Cumulant expansion about the atomic limit

Consider the Hubbard model H = H₀ + H₁ on an infinite d-dimensional hypercubic lattice,

H₀ = ∑_i [U n_i↑ n_i↓ − μ(n_i↑ + n_i↓)],  H₁ = ∑_ijσ t_ij c†_iσ c_jσ.

Here U > 0, and t_ij equals −t between nearest neighbours and zero otherwise. The band is ε_k = −2t(cos k₁ + … + cos k_d), and ⟨…⟩_k denotes the average over the Brillouin zone. We set ħ, k_B and the lattice spacing to 1 and write β = 1/T. The band is half filled, μ = u ≡ U/2, and no symmetry is broken.

The Green function is G_ij(τ) = −⟨𝒯 c_iσ(τ) c†_jσ(0)⟩, where 𝒯 orders imaginary times. Its transform is G(z) = ∫₀^β dτ e^(zτ) G(τ), with z = iω and ω an odd multiple of πT. The self-energy, measured from the Hartree value u, is defined by 1/G_k = z − ε_k − Σ_k. The perturbation is H₁, and statements about the series are meant order by order in t.

Problem 1. The atom

Find the Green function g of an isolated site.

Solution. The empty, singly occupied and doubly occupied states have energies 0, −u and 0, so the partition function is Z₀ = 2(1 + e^(βu)). The empty and the doubly occupied state each have probability p = 1/Z₀, and each spin state has probability q = e^(βu)/Z₀. Hence

p + q = 1/2,  2(q − p) = tanh(βu/2) ≡ θ.

For 0 < τ < β, with τ̄ = β − τ, the trace gives

g(τ) = −(e^(uτ) + e^(uτ̄))/Z₀.

Since n↓ is conserved, an ↑ electron is a free particle of energy +u or −u, according as n↓ is 1 or 0. Each case has probability 1/2. The two propagators are 1/(z ∓ u) = g ± m, where

g = z/(z² − u²),  m = u/(z² − u²).  (1)

Their mean g is the atomic Green function and is odd in z. Their half difference m is even in z.

Problem 2. The structure of the series

Expand G in the hopping and sum all diagrams that fall into two parts when one hopping line is cut.

Solution. In terms of averages with H₀, and with spin indices suppressed,

G_ij(τ) = −⟨𝒯 c_i(τ) c†_j(0) e^(−S)⟩₀ / ⟨𝒯 e^(−S)⟩₀,  S = ∫₀^β H₁(τ′) dτ′.

Expand in S and decompose each average into cumulants. An average is the sum, over all partitions of its operators into groups, of the product of the cumulants of the groups, with the sign of the fermionic permutation. This rule defines the cumulants recursively. Independent sites have no joint cumulants, and H₀ conserves particle number. Each cumulant therefore belongs to one site and contains equally many c and c†.

Draw each cumulant as a vertex and each factor t_ij as a directed line. By the linked-cluster theorem the denominator cancels the parts that are not connected to the external operators. The sites of the internal vertices are summed without restriction, because the decomposition also holds when several groups lie on the same site.

Call a diagram irreducible if its two external legs cannot be separated by cutting one line, and let L_ij be the sum of these diagrams. Every diagram of G is, in a unique way, a chain of irreducible pieces joined by single lines. As the site sums are unrestricted, its value is the product of the values of the pieces. The term of first order in S is +g t_ij g, which fixes the sign of a link. In momentum space the chains form the geometric series L + Lε_kL + Lε_kLε_kL + …, so that

G_k = L_k/(1 − ε_k L_k),  Σ_k = z − 1/L_k.  (2)

Problem 3. The lowest approximation

Keep the diagram of L that has no line, and find the spectrum.

Solution. This diagram is L = g. Equations (1) and (2) give

Σ = u²/z,  G_k = z/(z² − ε_k z − u²).

The lattice electron carries the self-energy of the atom, which is the Hubbard-I approximation. The poles lie at

z± = ε_k/2 ± √(ε_k²/4 + u²).

Both increase with ε_k. For the chain, where −2t ≤ ε_k ≤ 2t, the two bands are therefore separated by the gap √(U² + 4t²) − 2t.

Problem 4. The two-particle cumulant

Let 1, …, 4 stand for the times τ₁, …, τ₄, and g(12) for g(τ₁ − τ₂). The two-particle cumulant of the atom is

C_σσ′(τ₁, …, τ₄) = ⟨𝒯 c_σ(1) c†_σ(2) c_σ′(3) c†_σ′(4)⟩₀ − g(12)g(34) + δ_σσ′ g(14)g(32).

Calculate its transform

C_σσ′(ω, ω′) = T ∫ dτ₁…dτ₄ exp[z(τ₁ − τ₂) + z′(τ₃ − τ₄)] C_σσ′(τ₁, …, τ₄),

where z′ = iω′ and each time runs from 0 to β. Write m′ for m(z′).

Solution. For equal spins, Wick's theorem holds at fixed n↓ with the propagator g ± m. After the average over the two signs and the subtraction, m(12)m(34) − m(14)m(32) remains. Thus

C↑↑ = β m m′ (1 − δ_ω′,ω).  (3)

For opposite spins, use translation invariance to set τ₄ = 0 and τ₃ = τ, which cancels the prefactor T. Let W(τ) be Z₀ times the four-operator average, multiplied by exp[z(τ₁ − τ₂)] and integrated over τ₁ and τ₂. The ↓ level is filled between 0 and τ and empty afterwards. Each of the six orders of τ₁, τ₂ and τ admits one sequence of atomic states. Its weight is exp(u × time spent singly occupied), and its sign is that of τ₁ − τ₂. Define

a = z − u,  b = z + u,
I(x, l) = ∫₀^l (l − s) e^(xs) ds = (e^(xl) − 1 − xl)/x²,
X = e^(zτ) − e^(uβ − zτ) + e^(uτ̄) − e^(uτ).

With e^(zβ) = −1, the contributions to W are

both times before τ:  e^(uτ) I(a, τ) − e^(uτ̄) I(−a, τ) = X/a² + Z₀ g(τ) τ/a,
both times after τ:  e^(uτ) I(b, τ̄) − e^(uτ̄) I(−b, τ̄) = X/b² + Z₀ g(τ) τ̄/b,
one on either side (two equal terms):  −2X/(ab).

Since 1/a = g + m and 1/b = g − m, their sum is

W(τ)/Z₀ = 4m² X/Z₀ + [βg + (2τ − β)m] g(τ).

The term βg g(τ) is the disconnected product and is subtracted. Multiplying the other terms by e^(z′τ) and integrating over τ turns

X/Z₀ into β(p δ_ω′,−ω − q δ_ω′,ω) − m′,
(2τ − β) g(τ) into −m′(βθ + 2/u + 4m′).

The result is

C↑↓ = −m m′ [βθ + 2/u + 4(m + m′)] + 4βm² (p δ_ω′,−ω − q δ_ω′,ω).  (4)

Problem 5. The first correction

Sum the diagrams of L in which both external legs are attached to one two-particle cumulant.

Solution. The two remaining legs of the cumulant are joined by a line that leaves the site and returns to it. Any chain of irreducible pieces can be inserted in this line, so it is the local part of the dressed hopping,

Λ(z) = ⟨ε_k/(1 − ε_k L_k)⟩_k = ⟨ε_k² G_k⟩_k.  (5)

The second form uses ⟨ε_k⟩_k = 0. The loop acts on the site like a term c†(4)Λ(43)c(3) in S, integrated over both times. Three minus signs arise: one from the definition of G, one from e^(−S), and one from bringing c†(4)c(3) into the order used in C. Hence

δL(z) = −T ∑_ω′ [C↑↑(ω, ω′) + C↑↓(ω, ω′)] Λ(z′).  (6)

The particle-hole transformation c_i → ±c†_i, with opposite signs on the two sublattices, leaves H unchanged. It gives G_k(−z) = −G_k+Q(z), where Q = (π, …, π) and ε_k+Q = −ε_k. By (5), Λ is odd in z. All terms of (3) and (4) without a Kronecker delta are even in ω′ and drop out of (6). The others give m²Λ[1 + 4(p + q)], that is,

δL = 3m²Λ.  (7)

The factor β in the cumulant has cancelled against the T of the frequency sum. To lowest order Λ = 2d t²g. Because t_ii = 0, L has no diagram with one line and no other diagram with two. Therefore L = g + 6d t²m²g + O(t³).

Problem 6. Infinite dimensions

Put t = t*/√(2d) with t* fixed, so that ⟨ε_k²⟩_k = t*². Show that L becomes local as d → ∞.

Solution. Take a diagram of L_ij placed on the lattice, and a plane perpendicular to one axis, halfway between two layers of sites. As many lines or external legs enter each vertex as leave it. The number of lines crossing the plane is therefore even if i and j lie on the same side, and odd if they lie on opposite sides. In the second case irreducibility excludes a single crossing, so at least three lines cross.

Let the diagram have n lines, running along ν different axes. Each of these axes carries at least two lines. If j ≠ i, one of them carries at least three, and n ≥ 2ν + 1. At fixed i the number of such placements, summed over j, is of order d^ν: the axes can be chosen in that many ways, and the remaining choices do not depend on d. Each line supplies a factor d^(−1/2), and the cumulants do not depend on d. At every order, then,

∑_(j≠i) |L_ij| = O(d^(ν − n/2)) = O(d^(−1/2)).

Local diagrams with n = 2ν survive, for example the term 3t*²m²g of (7). In the limit L is independent of k, and by (2) so is the self-energy.

Problem 7. The local-moment term

Find the term of order t³ in L at finite d, and identify the expansion parameter at low temperature.

Solution. By the counting of Problem 6, a local diagram has an even number of lines. A nonlocal diagram with three lines has all three on the bond between neighbouring sites i and j. Its value is the same as in a system of two sites, which we can diagonalise.

The two orbitals of this dimer have energies ε = ±t. With R = √(u² + 4t²), its sixteen states are:

- eight states with one or three electrons, at −u ± t;
- the spin triplet, at −2u;
- the empty state, the full state and the odd combination of the two doubly occupied sites, at 0;
- two singlets at −u ± R, formed from the covalent singlet at −2u and the even combination at 0, which are coupled by a matrix element of magnitude 2t.

Use the Lehmann representation for the orbital of energy ε. Each of the two threefold levels gives poles at ε ± u, with total squared matrix element 3/2 for each pole. The Boltzmann factors of the levels joined by one such pole add up to 2e^(βu)(cosh βu + cosh βt). Each singlet gives poles at −ε ± R, with squared matrix elements (1 ± 2ε/R)/2, and here the Boltzmann factors add up to 2e^(βu)(cosh βR + cosh βt). Dividing by the partition function 2e^(βu)(cosh βR + 3 cosh βu + 4 cosh βt) gives

G = w G_s + (1 − w) G_t,  (8)

G_s = (z + 3ε)/[(z + ε)² − R²],  G_t = (z − ε)/[(z − ε)² − u²],

w = (cosh βR + cosh βt)/(cosh βR + 3 cosh βu + 4 cosh βt).

For small t,

w = 1/4 + 3βθt²/(4U) + O(t⁴),  G_s − G_t = −4m²ε + O(ε²).

Insert (8) in L = G/(1 + εG), which is the inverse of (2), and expand with t² = ε². The value w = 1/4 gives g + 3ε²m²g − 3ε³m²(2g² − m²). The shift of w adds −3ε³m²βθ/U. The second-order term agrees with (7) for a site with one neighbour. The third-order term is the bond contribution, with ε³ standing for t²t_ij. Summing it over the bonds of the lattice gives

L_k = g + 6d t²m²g − 3t²ε_k m² (βθ/U + 2g² − m²) + O(t⁴).  (9)

The term βθ/U grows as 1/T at low temperature. To identify it, let U/t → ∞ at fixed βJ, where J = 4t²/U. Then β(R − u) → βJ and

w → e^(βJ)/(e^(βJ) + 3).

This is the singlet probability of two spins 1/2 whose triplet lies J above their singlet. The 1/T term thus describes the first correlation between local moments that are free in the atomic limit. In this limit the order t²ⁿ of w is proportional to (J/T)ⁿ. The poles of w nearest to the origin lie at βJ = ln 3 ± iπ, so its series converges for

T > J/√(π² + ln²3) = 1.20 t²/U

and diverges below this temperature, however small t/U is.

Problem 8. The half-filled chain

Take d = 1 and U/t = 10. (a) At T = t, evaluate the corrections to L and find G at k = 0 for the lowest frequency ω = πT. (b) Find the kinetic energy per site through order t⁴ for T near t, and the temperature at which its fourth-order term equals its second-order term.

Solution. (a) The exchange energy is J = 0.40 t, and the Hubbard-I gap is 8.20 t. At T = t we have θ = 0.987, and (1) gives

g = −0.0901 i/t,  m = −0.143/t.

With L = g in the line, the average (5) over ε_k = −2t cos k is

Λ = (1/g) [1/√(1 − 4t²g²) − 1],

where the positive root is taken, since g² < 0. The dressed loop (7) then gives δL/g = 0.120. Its lowest order, the second term of (9), gives 6t²m² = 0.123. At k = 0 the third-order term of (9) is real and equals 0.00763/t, which is 0.0847 of |g|. Inserting L in (2) yields

Hubbard-I:  G = (0.0157 − 0.0873 i)/t,
L through order t³:  G = (0.0263 − 0.0944 i)/t.

(b) The kinetic energy per site, for both spins, is K = 2T ∑_ω ⟨ε_k G_k⟩_k. Expand (2) in powers of ε_k L_k and insert (9). The odd moments of ε_k vanish, while ⟨ε_k²⟩_k = 2t² and ⟨ε_k⁴⟩_k = 6t⁴. Through fourth order,

⟨ε_k G_k⟩_k = 2t²g² + 6t⁴g⁴ + 24t⁴m²g² − 6t⁴m²(βθ/U + 2g² − m²)
= 2t²g² + 6t⁴[(g² + m²)² − βθm²/U].

The frequency sums follow from T ∑_ω 1/(ω² + u²) = θ/(2u) and its derivatives with respect to u, together with g² = m² − 1/(ω² + u²):

M ≡ T ∑_ω m² = θ/(4u) − β(1 − θ²)/8,
P ≡ T ∑_ω (g² + m²)² = M/(2u²) + β³(1 − θ²)(1 − 3θ²)/96.

Thus K = K₂ + K₄ + O(t⁶), with

K₂ = −t² [θ/u + β(1 − θ²)/2],
K₄ = K_r + K_m,  K_r = 12t⁴P,  K_m = −12t⁴βθM/U.  (10)

Here K_m comes from the local-moment term and K_r is the remainder. For U/t = 10, equation (10) gives

T/t | K₂/t | K_r/t | K_m/t | (K₂ + K₄)/t | K₄/K₂
2 | −0.240 | 9.0 × 10⁻⁴ | −0.0127 | −0.252 | 0.049
1 | −0.211 | 0.0047 | −0.0545 | −0.260 | 0.24
0.5 | −0.200 | 0.012 | −0.120 | −0.308 | 0.54

At all three temperatures the local-moment part is the larger part of K₄. The Hubbard-I approximation has the same K₂, but its fourth-order term is 12t⁴T ∑_ω g⁴. At T = t this equals +0.0031 t, opposite in sign to K₄ = −0.0498 t.

For βu ≫ 1 we have θ → 1, M → 1/(2U) and P → 1/U³, so that

K₄/K₂ → 3t²/(UT) − 6t²/U².

For t ≪ U, the fourth-order term of the chain is therefore small compared with the second-order term when T ≫ 3t²/U. At U/t = 10 the two terms of (10) become equal at T = 0.283 t. At T = t their ratio is 0.24, and the kinetic energy through fourth order is −0.260 t per site.

The ratio K₄/K₂ from (10) is plotted against temperature for the chain with U/t = 10, together with its form for βu ≫ 1 and the Hubbard-I result. Below T ≈ t it follows that form closely, growing as 1/T through the local-moment term and passing 1 at the marked temperature T = 0.283 t. The Hubbard-I approximation lacks this term, and its ratio stays small and negative over the whole range.

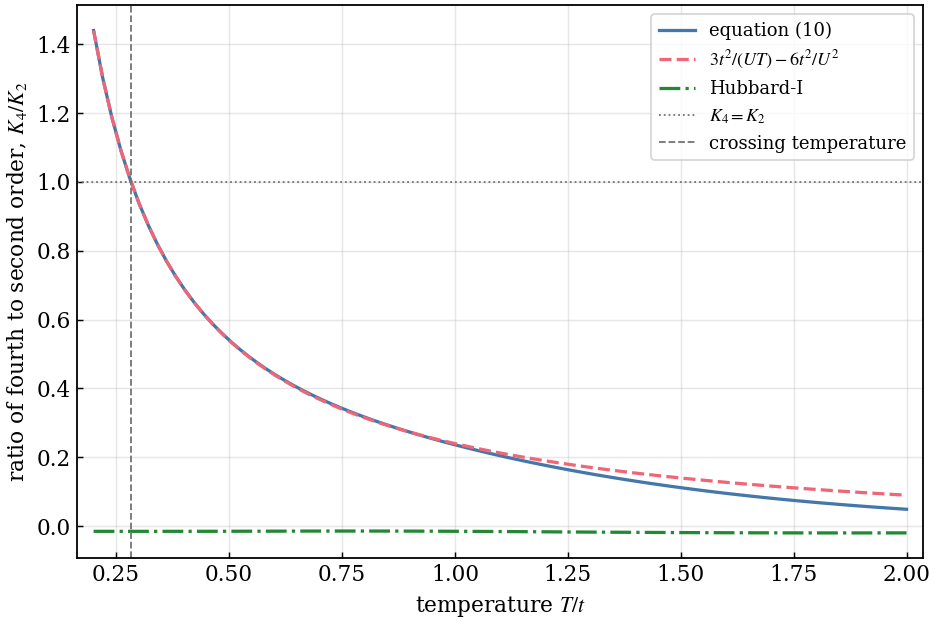

